\section*{Voltage and peak temperature of a Joule-heated beam: solution key}

\subsection*{Problem}

A doped silicon carbide beam is suspended in vacuum between two anchors, both held at the temperature $T_0$. A constant voltage $V$ across the beam drives a current through it, and the beam settles into a steady state with the peak temperature $T_m$. The thermal conductivity $k(T)$ and the electrical resistivity $\rho(T)$ are positive, continuous functions of temperature. No heat leaves through the side faces.

(a) Show by a heat balance that
\begin{equation}
V^2 = 8\int_{T_0}^{T_m} k(T)\,\rho(T)\,dT .
\label{eq:result}
\end{equation}

(b) Derive the same relation by solving the heat equation by quadrature, without using the potential as a variable.

(c) State what each derivation assumes.

(d) Check the relation on two solvable cases and evaluate it for a model beam.

\subsection*{Conventions and common premises}

The beam lies along $x$ from $x=0$ to $x=L$ and has the cross-section $A$. The current $I>0$ flows towards $+x$, so the potential $\phi$ falls with $x$ and $V=\phi(0)-\phi(L)>0$. The heat current $Q$ counts as positive towards $+x$. A prime on $T$, $\phi$ or $Q$ denotes $d/dx$. Temperature and potential are uniform over each cross-section. The Seebeck coefficient is set to zero, which removes Thomson and Peltier heat. The laws of Ohm and Fourier then read
\begin{equation}
\phi' = -\frac{\rho I}{A}, \qquad Q = -kA\,T' .
\label{eq:laws}
\end{equation}
In the steady state $I$ is the same at every $x$, and the heat current grows by the Joule power released per unit length:
\begin{equation}
Q' = \frac{I^2\rho}{A} .
\label{eq:balance}
\end{equation}
Both derivations use the function
\begin{equation}
G(T)=\int_{T_0}^{T} k(\tau)\,\rho(\tau)\,d\tau ,
\label{eq:G}
\end{equation}
which has the unit V$^2$. It vanishes at $T_0$ and increases strictly, because $k\rho>0$. The claim is $V^2=8\,G(T_m)$.

\subsection*{(a) First derivation: heat balance between the peak and a section (6 marks)}

Here the cross-section may vary along the beam as a positive, continuous function $A(x)$.

\textbf{Step 1: the peak.} Since $T(0)=T(L)=T_0$, Rolle's theorem gives an interior point $x_m$ with $T'(x_m)=0$, and hence $Q(x_m)=0$. By \eqref{eq:balance}, $Q$ increases strictly with $x$. It is therefore negative to the left of $x_m$ and positive to the right. The temperature rises up to $x_m$ and falls beyond it, so $T(x_m)=T_m$ is the single maximum. The zero of potential is placed there: $\phi(x_m)=0$.

\textbf{Step 2: the balance.} No heat crosses the section at $x_m$, and none leaves through the sides. The heat current at any $x$ is thus the Joule power released between $x_m$ and $x$. With $I\rho/A=-\phi'$,
\begin{equation}
Q(x)=\int_{x_m}^{x}\frac{I^2\rho}{A}\,dx_1
=-I\int_{x_m}^{x}\phi'\,dx_1=-I\,\phi(x) .
\label{eq:Qphi}
\end{equation}
To the right of the peak $\phi<0$ and $Q>0$; to the left both signs are reversed. Heat flows from the peak towards both anchors.

\textbf{Step 3: elimination of the geometry.} Fourier's law turns \eqref{eq:Qphi} into $kA\,T'=I\phi$. Ohm's law supplies $I=-A\phi'/\rho$, so
\begin{equation}
kA\,T'=-\frac{A}{\rho}\,\phi\,\phi' .
\end{equation}
The cross-section cancels, and multiplication by $\rho/A$ leaves
\begin{equation}
k\rho\,T'=-\frac{d}{dx}\left(\frac{\phi^2}{2}\right) .
\label{eq:exact}
\end{equation}

\textbf{Step 4: integration.} The left side of \eqref{eq:exact} is $dG(T(x))/dx$. Integration from $x_m$ to $x$ gives
\begin{equation}
G(T_m)-G(T)=\frac{\phi^2}{2} .
\label{eq:local}
\end{equation}
At each anchor $T=T_0$ and $G=0$, so $\phi^2=2G(T_m)$ at both. Because $\phi$ falls through zero at $x_m$,
\begin{equation}
\phi(0)=+\sqrt{2G(T_m)},\qquad \phi(L)=-\sqrt{2G(T_m)} .
\end{equation}
The difference is $V=2\sqrt{2G(T_m)}$, and its square is \eqref{eq:result}.

Neither $L$ nor $A(x)$ appears in the result. The beam need not be symmetric in shape: equal anchor temperatures suffice to place the peak at the potential halfway between those of the anchors.

\subsection*{(b) Second derivation: quadrature of the heat equation (6 marks)}

Here $A$ is constant, and $j=I/A$ is the current density.

\textbf{Step 1: the equation.} Equations \eqref{eq:laws} and \eqref{eq:balance} combine to
\begin{equation}
\frac{d}{dx}\left(k\,T'\right)=-j^2\rho .
\label{eq:heat}
\end{equation}
The quantity $kT'$ decreases strictly. Equal end temperatures require $T'$ to vanish somewhere inside the beam, so $T$ has one maximum $T_m$ and is strictly monotonic on each side of it.

\textbf{Step 2: a first integral.} Multiplication of \eqref{eq:heat} by $2kT'$ makes both sides total derivatives:
\begin{equation}
\frac{d}{dx}\left(kT'\right)^2=-2j^2k\rho\,T'=-2j^2\,\frac{dG}{dx} .
\end{equation}
At the peak $kT'=0$ and $G=G(T_m)$. Hence
\begin{equation}
\left(kT'\right)^2=2j^2\left[G(T_m)-G(T)\right] .
\label{eq:first}
\end{equation}

\textbf{Step 3: temperature as the variable.} On either side of the peak, a temperature step of size $dT>0$ occupies the length
\begin{equation}
ds=\frac{k\,dT}{j\sqrt{2\left[G(T_m)-G(T)\right]}} .
\label{eq:ds}
\end{equation}
The distance from the peak to an anchor is the integral of \eqref{eq:ds} from $T_0$ to $T_m$. It is the same on both sides, so the peak of a uniform beam lies at its midpoint.

\textbf{Step 4: the voltage.} The voltage is the integral of the field $\rho j$ over the length. The two halves contribute equally:
\begin{equation}
V=2\int\rho j\,ds
=2\int_{T_0}^{T_m}\frac{k\rho\,dT}{\sqrt{2\left[G(T_m)-G(T)\right]}} .
\label{eq:Vint}
\end{equation}
The current density has cancelled. With $g=G(T)$ and $dg=k\rho\,dT$, the integral becomes elementary:
\begin{equation}
V=2\int_0^{G(T_m)}\frac{dg}{\sqrt{2\left[G(T_m)-g\right]}}
=2\sqrt{2\,G(T_m)} .
\end{equation}
The integrand diverges at the upper limit as an inverse square root, so the integral converges. Squaring gives \eqref{eq:result} again.

\textbf{Where the geometry enters.} Setting the total length from \eqref{eq:ds} equal to $L$ and solving for $I=jA$ gives
\begin{equation}
I=\frac{A}{L}\int_{T_0}^{T_m}\frac{2k\,dT}{\sqrt{2\left[G(T_m)-G(T)\right]}} .
\label{eq:current}
\end{equation}
For a chosen $T_m$, doubling the length halves the current and the power but leaves the voltage unchanged.

\subsection*{(c) What each route assumes (4 marks)}

\textbf{Both routes} assume a steady direct current, the local laws \eqref{eq:laws} with zero Seebeck coefficient, and functions $k$ and $\rho$ that depend on position through $T$ alone, which requires uniform composition and doping. They assume equal anchor temperatures and no side loss. The voltage $V$ is that across the beam itself; voltage drops in leads and contacts are excluded.

\textbf{The first route} allows a cross-section that varies along $x$, provided that temperature and potential stay uniform over each section. It needs no solution for $T(x)$ and gives neither the current nor the position of the peak.

\textbf{The second route}, as written, requires a constant cross-section. In return it gives the midpoint position of the peak and the current \eqref{eq:current}.

\textbf{Role of equal anchor temperatures.} Suppose the right anchor is at $T_1>T_0$ and the maximum still lies inside the beam. Equation \eqref{eq:local} then gives
\begin{equation}
V=\sqrt{2G(T_m)}+\sqrt{2\left[G(T_m)-G(T_1)\right]} ,
\end{equation}
which reduces to \eqref{eq:result} for $T_1=T_0$.

\textbf{Role of the side faces.} Let $P(x)$ be the power lost through the sides between $x_m$ and $x$, counted as negative for $x<x_m$. The balance becomes $Q=-I\phi-P$, and \eqref{eq:exact} changes to
\begin{equation}
k\rho\,T'=-\frac{d}{dx}\left(\frac{\phi^2}{2}\right)+\frac{\rho P}{A} .
\end{equation}
The last term contains the geometry. The cancellation of $A$ in the first route therefore rests on $P=0$.

\subsection*{(d) Checks and evaluation (4 marks)}

\textbf{Check 1: resistivity linear in temperature.} Let $k=k_0$ be constant and $\rho=\rho_0 w$ with $w=1+a(T-T_0)$ and $a>0$. In a uniform beam, with $x$ now measured from the midpoint, \eqref{eq:heat} becomes $w''=-\lambda^2w$, where $\lambda^2=aj^2\rho_0/k_0$. The solution with $w=1$ at both ends is
\begin{equation}
w(x)=\frac{\cos\lambda x}{\cos(\lambda L/2)},\qquad \frac{\lambda L}{2}<\frac{\pi}{2} .
\end{equation}
Integrating the field $\rho_0jw$ over the beam gives $V=(2\rho_0j/\lambda)\tan(\lambda L/2)$, so
\begin{equation}
V^2=\frac{4k_0\rho_0}{a}\tan^2\frac{\lambda L}{2} .
\end{equation}
On the other side, $G(T_m)=k_0\rho_0(w_m^2-1)/(2a)$ with $w_m=1/\cos(\lambda L/2)$. Since $w_m^2-1=\tan^2(\lambda L/2)$, the product $8G(T_m)$ equals this $V^2$.

\textbf{Check 2: a tapered beam.} Let $k$ and $\rho$ be constant and $A=A_0(1+x/L)$, with $x$ again measured from the left anchor. With $r=\ln(1+x/L)$ the heat equation has the solution
\begin{equation}
T-T_0=\frac{I^2\rho L^2}{2kA_0^2}\,r\,(\ln 2-r) .
\end{equation}
The maximum lies at $r=\tfrac12\ln2$, that is at $x=(\sqrt2-1)L$, nearer to the narrow end. Its height is $T_m-T_0=I^2\rho L^2(\ln2)^2/(8kA_0^2)$. The voltage is $V=I\rho L\ln2/A_0$, so $V^2=8k\rho\,(T_m-T_0)$, in agreement with \eqref{eq:result}.

\textbf{Model beam.} The doped silicon carbide beam is represented by a model conductor with the assumed laws
\begin{equation}
k=k_0\,\frac{T_0}{T},\qquad \rho=\rho_0\left[1+a(T-T_0)\right] .
\end{equation}
The assumed parameters are $k_0=$ 100 W/(m K), $\rho_0=$ 0.01 $\Omega$ cm and $a=$ 0.001 K$^{-1}$. The anchors are at $T_0=$ 300 K. The numbers below are results of this model. With $b=aT_0$ and $\theta=T/T_0$,
\begin{equation}
G(T)=k_0\rho_0T_0\left[(1-b)\ln\theta+b\,(\theta-1)\right] .
\label{eq:model}
\end{equation}

\emph{Voltage for a required temperature.} For $T_m=$ 800 K, equation \eqref{eq:model} gives $G(T_m)=$ 3.56 V$^2$. The required voltage is
\[
V=\sqrt{8\,G(T_m)},
\]
which is 5.34 V. If $k$ and $\rho$ are held at their anchor values, the same peak temperature appears to need 6.32 V. This value is higher because the product $k\rho=k_0\rho_0[b+(1-b)/\theta]$ falls with temperature for $b<1$, and here $b=$ 0.30.

\emph{Temperature for an applied voltage.} For $V=$ 4 V the peak temperature is the root of $G(T_m)=V^2/8$. The root is unique because $G$ increases strictly, and it lies at $T_m=$ 547 K.

The two curves start together at $T_0$ and separate as the voltage rises, with the model beam the hotter. They show the peak temperature against the voltage for the model laws and for $k$ and $\rho$ held at their anchor values, with $T_0=$ 300 K, $k_0=$ 100 W/(m K), $\rho_0=$ 0.01 $\Omega$ cm and $a=$ 0.001 K$^{-1}$ fixed. The horizontal line marks the required 800 K, which the model reaches at 5.34 V and the constant-property beam only at 6.32 V.

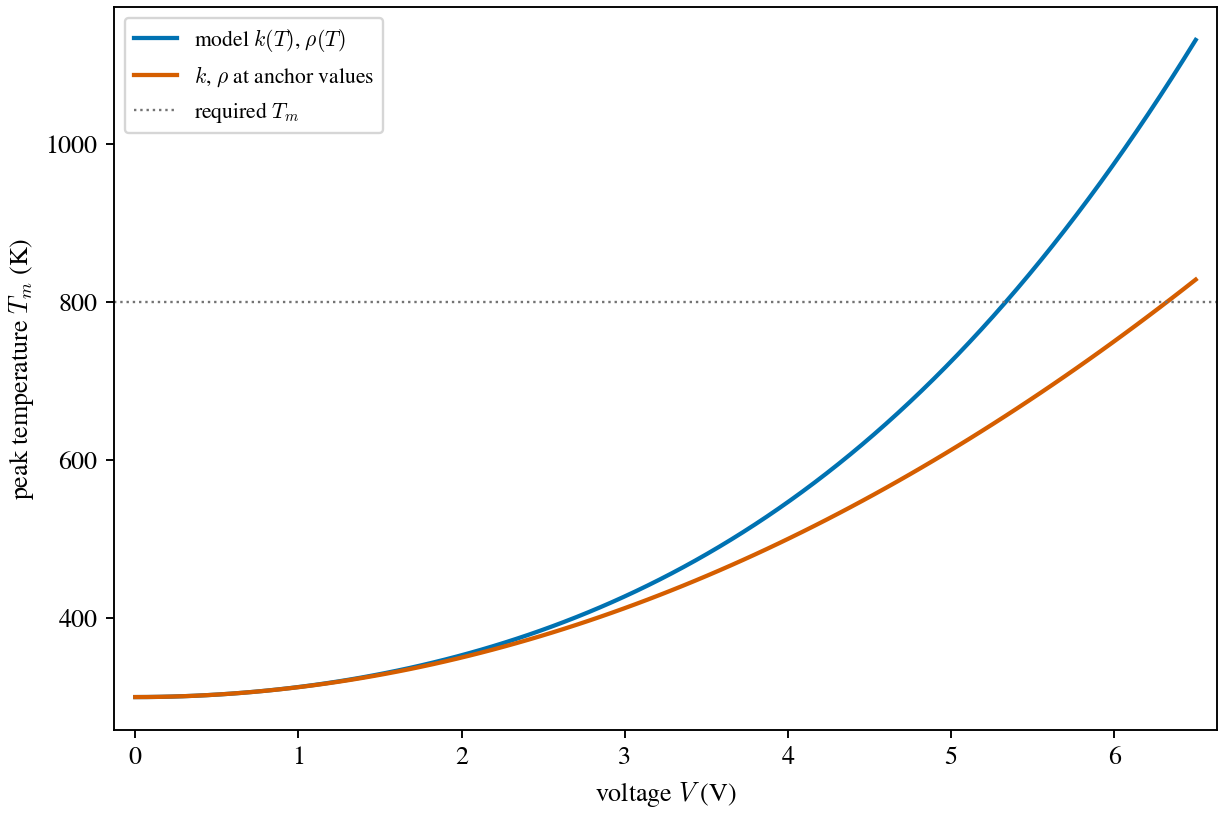

\emph{Current and power.} Let the beam be 200 $\mu$m long, 10 $\mu$m wide and 2 $\mu$m thick. At the peak temperature of 800 K, equation \eqref{eq:current} gives a current of 4.12 mA and a power of 22.0 mW. The resistance $V/I$ is 1300 $\Omega$. It lies between the value 1000 $\Omega$ of the beam at $T_0$ throughout and the value 1500 $\Omega$ of the beam at $T_m$ throughout.

\emph{Bound on the radiated power.} Let the side faces be grey, with emissivity at most 1, and let them exchange far-field thermal radiation with black surroundings at $T_0$. No point of the beam is hotter than $T_m$. With the perimeter $p$ of the cross-section and the Stefan--Boltzmann constant $\sigma$, the net radiated power on the loss-free temperature profile obeys
\begin{equation}
P_{\mathrm{rad}}\le pL\,\sigma\left(T_m^4-T_0^4\right) .
\end{equation}
For the model beam at 800 K this bound is 0.50 percent of the Joule power.